# Why is the stress in an equibiaxially strained (110) aluminium grain different along [001] and [1-10]?

**Question**

I have an aluminium grain in a film on a substrate. The film normal is $[110]$, and the substrate stretches the grain by the same strain $e$ in every in-plane direction. The top surface is free. How do I get the stresses along $[001]$ and $[1\bar10]$ from the cubic constants $c_{11}$, $c_{12}$, $c_{44}$, and why do they differ when the strain does not? What are they for a strain of 0.1 %?

---

**Answer**

With $D=c_{11}+c_{12}+2c_{44}$, the two stresses are

$$
\sigma_{[001]}=\frac{e\,(c_{11}+2c_{12})(c_{11}-c_{12}+2c_{44})}{D},\qquad
\sigma_{[1\bar10]}=\frac{4e\,c_{44}(c_{11}+2c_{12})}{D}.
$$

They differ because the strain along $[110]$ is not equal to the in-plane strain $e$, and a cubic crystal with $2c_{44}\neq c_{11}-c_{12}$ responds to this difference, a uniaxial strain along $[110]$ added to an equal strain $e$ in all three directions, with different stresses along $[001]$ and $[1\bar10]$. The derivation follows.

## Premises and conventions

1. The grain is a cubic crystal with linear elasticity and small strains. Strain is measured from its stress-free state, and tensile stress is positive.
2. Strain and stress are uniform in the grain. The in-plane strain is $e$ in every direction, with no in-plane shear strain.
3. The top surface carries no traction. Since the stress is uniform, the traction on every plane parallel to that surface is then zero as well.
4. The crystal is elastically stable: $c_{44}>0$, $c_{11}-c_{12}>0$ and $c_{11}+2c_{12}>0$.

Let $x,y,z$ be the cube axes. Shear strains are tensor components, so $\varepsilon_{xy}$ is half the engineering shear. Hooke's law for a cubic crystal reads

$$
\sigma_{xx}=c_{11}\varepsilon_{xx}+c_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\qquad
\sigma_{xy}=2c_{44}\varepsilon_{xy},
$$

and the other components follow by permuting the axes.

For the film I use the right-handed orthonormal set

$$
\mathbf p=(0,0,1),\qquad
\mathbf q=\tfrac{1}{\sqrt2}(1,-1,0),\qquad
\mathbf n=\tfrac{1}{\sqrt2}(1,1,0).
$$

Here $\mathbf p$ and $\mathbf q$ lie in the film plane along $[001]$ and $[1\bar10]$, and $\mathbf n$ is the film normal.

## Step 1: write the strain in the cube axes

The substrate fixes the in-plane strain. The normal strain $\varepsilon_n$ and the two out-of-plane shears $g_p=\varepsilon_{pn}$ and $g_q=\varepsilon_{qn}$ are still unknown. The most general strain allowed by the premises is therefore

$$
\boldsymbol\varepsilon=e(\mathbf{pp}+\mathbf{qq})+\varepsilon_n\mathbf{nn}
+g_p(\mathbf{pn}+\mathbf{np})+g_q(\mathbf{qn}+\mathbf{nq}),
$$

where $\mathbf{pn}$ denotes the matrix with elements $p_in_j$. Inserting the three vectors gives

$$
\varepsilon_{xx}=\frac{e+\varepsilon_n}{2}+g_q,\qquad
\varepsilon_{yy}=\frac{e+\varepsilon_n}{2}-g_q,\qquad
\varepsilon_{zz}=e,
$$

$$
\varepsilon_{xy}=\frac{\varepsilon_n-e}{2},\qquad
\varepsilon_{xz}=\varepsilon_{yz}=\frac{g_p}{\sqrt2}.
$$

The equal in-plane strains thus produce a shear $\varepsilon_{xy}$ in the cube axes whenever $\varepsilon_n\neq e$. This is how $c_{44}$ enters.

## Step 2: remove the out-of-plane shears

The traction on the film plane is $\boldsymbol\sigma\mathbf n$, and its three components must vanish. The component along $\mathbf p$ is

$$
\sigma_{pn}=\frac{\sigma_{xz}+\sigma_{yz}}{\sqrt2}=2c_{44}\,g_p=0 .
$$

Since $c_{44}>0$, it follows that $g_p=0$. The component along $\mathbf q$ is

$$
\sigma_{qn}=\frac{\sigma_{xx}-\sigma_{yy}}{2}
=\frac{(c_{11}-c_{12})(\varepsilon_{xx}-\varepsilon_{yy})}{2}
=(c_{11}-c_{12})\,g_q=0 .
$$

Since $c_{11}-c_{12}>0$, it follows that $g_q=0$. The vanishing of both shears is therefore a result of the free-surface condition, not an extra assumption.

## Step 3: find the normal strain

Define

$$
K=c_{11}+2c_{12},\qquad d=\varepsilon_n-e .
$$

With the shears gone, the strain is $\boldsymbol\varepsilon=e\mathbf 1+d\,\mathbf{nn}$: an equal strain $e$ in all three directions plus a uniaxial strain $d$ along the normal. In components,

$$
\varepsilon_{xx}=\varepsilon_{yy}=e+\frac d2,\qquad
\varepsilon_{zz}=e,\qquad
\varepsilon_{xy}=\frac d2 .
$$

Hooke's law then gives

$$
\sigma_{xx}=\sigma_{yy}=Ke+\frac{(c_{11}+c_{12})\,d}{2},\qquad
\sigma_{zz}=Ke+c_{12}d,\qquad
\sigma_{xy}=c_{44}d ,
$$

with $\sigma_{xz}=\sigma_{yz}=0$. The remaining traction component is

$$
\sigma_{nn}=\frac{\sigma_{xx}+\sigma_{yy}}{2}+\sigma_{xy}
=Ke+\frac{D\,d}{2}=0 .
$$

To divide by $D$, we need it to be nonzero. The identity

$$
D=\frac{2(c_{11}+2c_{12})+(c_{11}-c_{12})}{3}+2c_{44}
$$

writes $D$ as a sum of terms that are positive by premise 4, so $D>0$. Hence

$$
d=-\frac{2Ke}{D},\qquad
\varepsilon_n=e+d=-\frac{e\,(c_{11}+3c_{12}-2c_{44})}{D}.
$$

## Step 4: evaluate the in-plane stresses

Along $[001]$ the stress is $\sigma_{pp}=\sigma_{zz}$:

$$
\sigma_{[001]}=Ke+c_{12}d
=Ke\,\frac{D-2c_{12}}{D}
=\frac{e\,(c_{11}+2c_{12})(c_{11}-c_{12}+2c_{44})}{D}.
$$

Along $[1\bar10]$, projection with $\mathbf q$ reverses the sign of the shear term relative to $\sigma_{nn}$:

$$
\sigma_{[1\bar10]}=\frac{\sigma_{xx}+\sigma_{yy}}{2}-\sigma_{xy}
=Ke+\frac{(c_{11}+c_{12}-2c_{44})\,d}{2}.
$$

Inserting $d$ gives

$$
\sigma_{[1\bar10]}=Ke\,\frac{D-(c_{11}+c_{12}-2c_{44})}{D}
=\frac{4e\,c_{44}(c_{11}+2c_{12})}{D}.
$$

The in-plane shear stress is $\sigma_{pq}=(\sigma_{xz}-\sigma_{yz})/\sqrt2=0$. The directions $[001]$ and $[1\bar10]$ are therefore principal stress directions, and the two results specify the complete stress state.

## Step 5: check by going back from stress to strain

The inverse of Hooke's law uses the compliances

$$
s_{11}=\frac{c_{11}+c_{12}}{(c_{11}-c_{12})K},\qquad
s_{12}=-\frac{c_{12}}{(c_{11}-c_{12})K},\qquad
s_{44}=\frac1{c_{44}} .
$$

In the cube axes the stress found above has

$$
\sigma_{xx}=\sigma_{yy}=\tfrac12\sigma_{[1\bar10]},\qquad
\sigma_{xy}=-\tfrac12\sigma_{[1\bar10]},\qquad
\sigma_{zz}=\sigma_{[001]} .
$$

The strain along $[001]$ is consequently

$$
s_{11}\sigma_{[001]}+s_{12}\sigma_{[1\bar10]}
=e\,\frac{(c_{11}+c_{12})(c_{11}-c_{12}+2c_{44})-4c_{12}c_{44}}{(c_{11}-c_{12})D}=e ,
$$

because the numerator factors into $(c_{11}-c_{12})D$. Along $[1\bar10]$ the strain is $\varepsilon_{xx}-\varepsilon_{xy}$, with $\varepsilon_{xy}=s_{44}\sigma_{xy}/2$:

$$
s_{12}\sigma_{[001]}+\left(\frac{s_{11}+s_{12}}{2}+\frac{s_{44}}{4}\right)\sigma_{[1\bar10]}
=e\,\frac{(2c_{44}-c_{12})+(c_{11}+2c_{12})}{D}=e .
$$

In the middle expression, the first bracket collects the $s_{11}$ and $s_{12}$ terms, and the second comes from $s_{44}$. Both imposed strains are recovered.

## Why the stresses differ

The equal triaxial strain $e\mathbf 1$ contributes the same stress $Ke$ in both directions. The difference comes from the uniaxial strain $d$ along $[110]$, which contributes $c_{12}d$ along $[001]$ but $(c_{11}+c_{12}-2c_{44})d/2$ along $[1\bar10]$. Subtracting the final stresses gives

$$
\sigma_{[1\bar10]}-\sigma_{[001]}
=\frac{Ke\,(2c_{44}-c_{11}+c_{12})}{D}.
$$

In terms of the Zener ratio $A=2c_{44}/(c_{11}-c_{12})$, the stress ratio is

$$
\frac{\sigma_{[1\bar10]}}{\sigma_{[001]}}
=\frac{4c_{44}}{c_{11}-c_{12}+2c_{44}}
=\frac{2A}{1+A}.
$$

For $A>1$ the larger stress magnitude lies along $[1\bar10]$; for $A<1$ it lies along $[001]$. Expanding about $A=1$ gives

$$
\frac{2A}{1+A}=1+\frac{A-1}{2}+O\big((A-1)^2\big),
$$

so to first order the stress ratio departs from one by half as much as the Zener ratio does.

At $A=1$, the isotropic case, $D=2c_{11}$ and both stresses reduce to $e(c_{11}-c_{12})(c_{11}+2c_{12})/c_{11}$.

The unequal principal stresses also imply a shear stress on planes that contain the film normal. If the normal of such a plane makes an angle $\theta$ with $[001]$ in the film plane, the in-plane shear stress on it is

$$
\tau(\theta)=\big(\sigma_{[1\bar10]}-\sigma_{[001]}\big)\sin\theta\cos\theta .
$$

Its largest magnitude is half the stress difference, reached at $\theta=45^\circ$.

## Numbers for the aluminium grain

Take the grain at room temperature with a tensile in-plane strain of 0.1 %. The compiled room-temperature constants listed by D. N. Blaschke are:

| Constant | Value (GPa) |
|---|---:|
| $c_{11}$ | 106.75 |
| $c_{12}$ | 60.41 |
| $c_{44}$ | 28.34 |

They give $K=$ 227.57 GPa, $D=$ 223.84 GPa and $A=$ 1.223. The formulas then yield:

| Quantity | Value |
|---|---:|
| Stress along $[001]$ | 104.7 MPa |
| Stress along $[1\bar10]$ | 115.2 MPa |
| Stress difference | 10.5 MPa |
| Largest in-plane shear stress | 5.26 MPa |
| Normal strain $\varepsilon_n$ | −0.103 % |

The grain contracts along its normal, and the stress along $[1\bar10]$ exceeds that along $[001]$ by 10.0 %, although the strains in the two directions are equal.

Step 4 gives the two in-plane stresses, plotted here against $c_{44}$ for a strain of 0.1 %, with $c_{11}=$ 106.75 GPa and $c_{12}=$ 60.41 GPa held fixed. The curves cross at the isotropic value $c_{44}=(c_{11}-c_{12})/2=$ 23.2 GPa. Below it the stress along $[001]$ is larger, and above it, where aluminium lies, the stress along $[1\bar10]$ is larger.

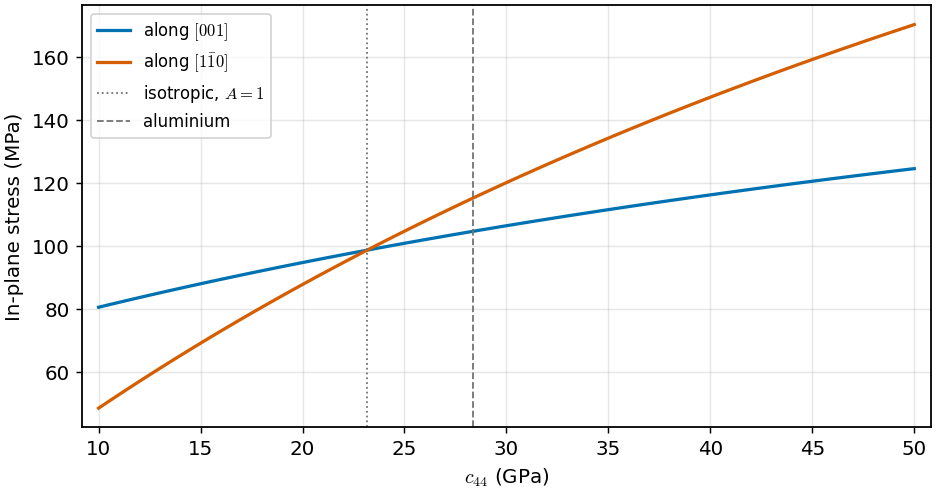

